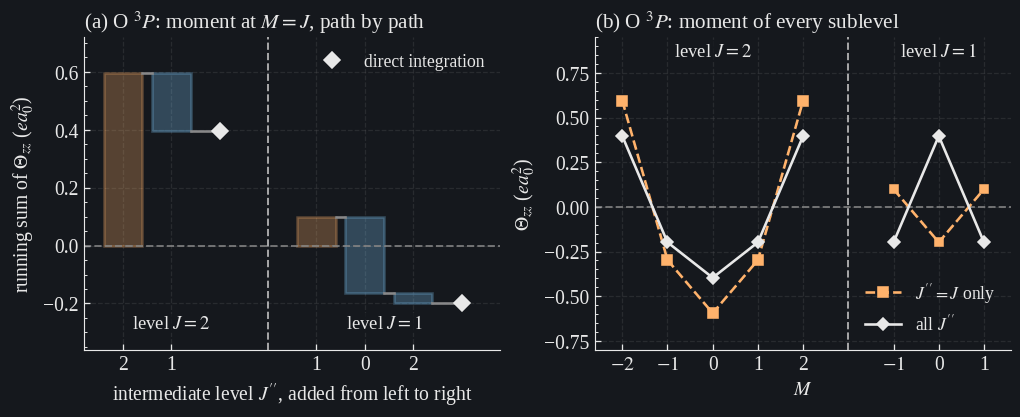

**Figure 1.** Electronic quadrupole moment $\Theta_{zz}$ in the fine-structure levels $J=2$ and $J=1$ of the $^3P$ ground term of atomic oxygen. (a) Moment of the sublevel $M=J$, summed over the intermediate levels $J''$. Orange bars: $J''=J$; blue bars: the other levels; diamonds: direct integration over the same orbitals. (b) Moment of every sublevel with $J''=J$ only (orange squares) and with all $J''$ (white diamonds); lines guide the eye. The model is a single configuration $1s^22s^22p^4$ in pure $LS$ coupling with spherical Hartree–Fock orbitals. These orbitals underestimate the scale of the moments by about a fifth but do not affect their signs or ratios.

Within the term, the moment is $\Theta_{zz}=q\,(3L_z^2-\mathbf L^2)$, where $\mathbf L$ is the orbital angular momentum in units of $\hbar$ and $q$ is the moment of a state with $M_L=\pm1$. The operator applies $\mathbf L$ twice, and between the two actions the atom can be in any level $J''$ that $\mathbf L$ reaches. The orange bars in Fig. 1a keep it in its initial level, where $\mathbf L$ acts as $\mathbf J/2$. For $J=M=2$ the state is pure $M_L=1$, so the diamond marks $q$ itself. Here $L_z$ never leaves the level, and $3L_z^2=3$ is already complete. The other term is not: staying in the level gives $J(J+1)/4=3/2$ for $\mathbf L^2$, whose full value is 2. The orange bar therefore ends at $3q/2$, and the excursion to $J''=1$ supplies the missing $-q/2$. For $J=M=1$, the path through $J''=0$ has a special restriction. Since $L_z$ conserves $M$ and the level $J''=0$ has no $M=1$ sublevel, this path enters only through $-\mathbf L^2$. It contributes $2/3$ to $\langle\mathbf L^2\rangle$, so its bar must descend by $2q/3$; with $q$ read from the $J=2$ diamond, this is about $0.27\,ea_0^2$, the length drawn. The orange bar rises by only $q/4$, and this one excursion decides the sign of the moment. The path through $J''=2$ changes little because its two parts nearly cancel, $3/4-5/6=-1/12$ in units of $q$.

Figure 1b extends the result from one sublevel to the whole level. A rank-2 tensor has only one possible diagonal pattern within a level, $3M^2-J(J+1)$, so the additional paths can change its amplitude and sign but not its shape. Accordingly, the orange and white lines in each level cross one another exactly on the zero line, as two multiples of one pattern must. The multiplier from orange to white is $2/3$ for $J=2$ and $-2$ for $J=1$, where it turns a valley into a peak. The white points also reveal a bound. The only eigenvalues of $\Theta_{zz}$ in the term are $q$, for $M_L=\pm1$, and $-2q$, for $M_L=0$; no state of the term can have a moment above $q$. This ceiling is reached at both ends of the $J=2$ curve and at the centre of the $J=1$ curve, three sublevels that contain no $M_L=0$ component. The outermost orange squares of $J=2$ lie above it. Restricting the intermediate states to one level thus produces a value that no state of the term, in any superposition, could have. For $J=1$ the truncated values respect the bound, but they would reverse the order of the sublevels in a weak axial field gradient.